# Two orders of error in one energy level

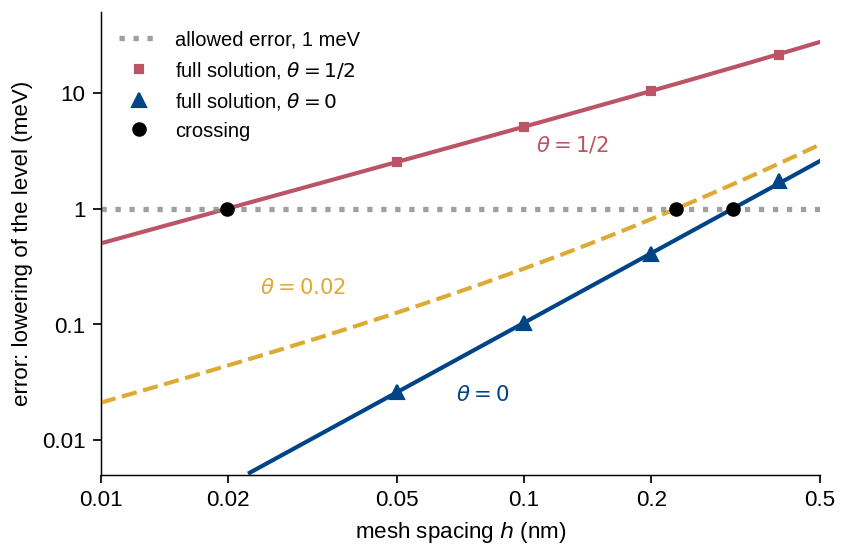

An electron in a model silicon inversion layer is held against the oxide by a hard wall. Its lowest level is computed on a mesh of spacing $h$, with the potential recalculated from the charge. The mesh sets the wave function to zero at a distance $\theta h$ beyond the true wall, inside the oxide. Markers are full solutions; lines are the two-term estimate

$$\Delta = F\theta h + c h^2 ,$$

where $\Delta$ is the lowering of the level, measured from the band edge at the true interface.

The first term is a force times a displacement: the well is too wide by $\theta h$, and the surface force is $F = 100$ meV/nm. The second comes from the finite-difference formula and remains when the wall is exactly placed.

Follow the markers from right to left. Each halving of $h$ divides the red error by about two and the blue error by about four. The dashed line does both: at the left it runs nearly parallel to the red line, and towards the right it steepens. The change is centred where the two terms are equal, so that the dashed line stands at twice the height of the blue one. Find that spacing, $h^*$, on the graph. Setting $F\theta h^* = c h^{*2}$ gives

$$h^* = \frac{F\theta}{c},$$

so $h^*$ is proportional to $\theta$. Below it, refinement mainly reduces the error of the misplaced wall, and only at first order.

**A new case.** Let $\theta = 0.1$. Your $h^*$ for $\theta = 0.02$ grows fivefold and leaves the graph on the right, so the linear term dominates at every spacing drawn. Which mesh keeps the error within 1 meV? The linear term alone allows $h = 1/(100\times0.1) = 0.1$ nm. There the blue line adds about 0.1 meV, a tenth of the allowance, so $h$ must shrink by roughly a tenth, to 0.09 nm. Mark this point on the dotted line: the new curve crosses there.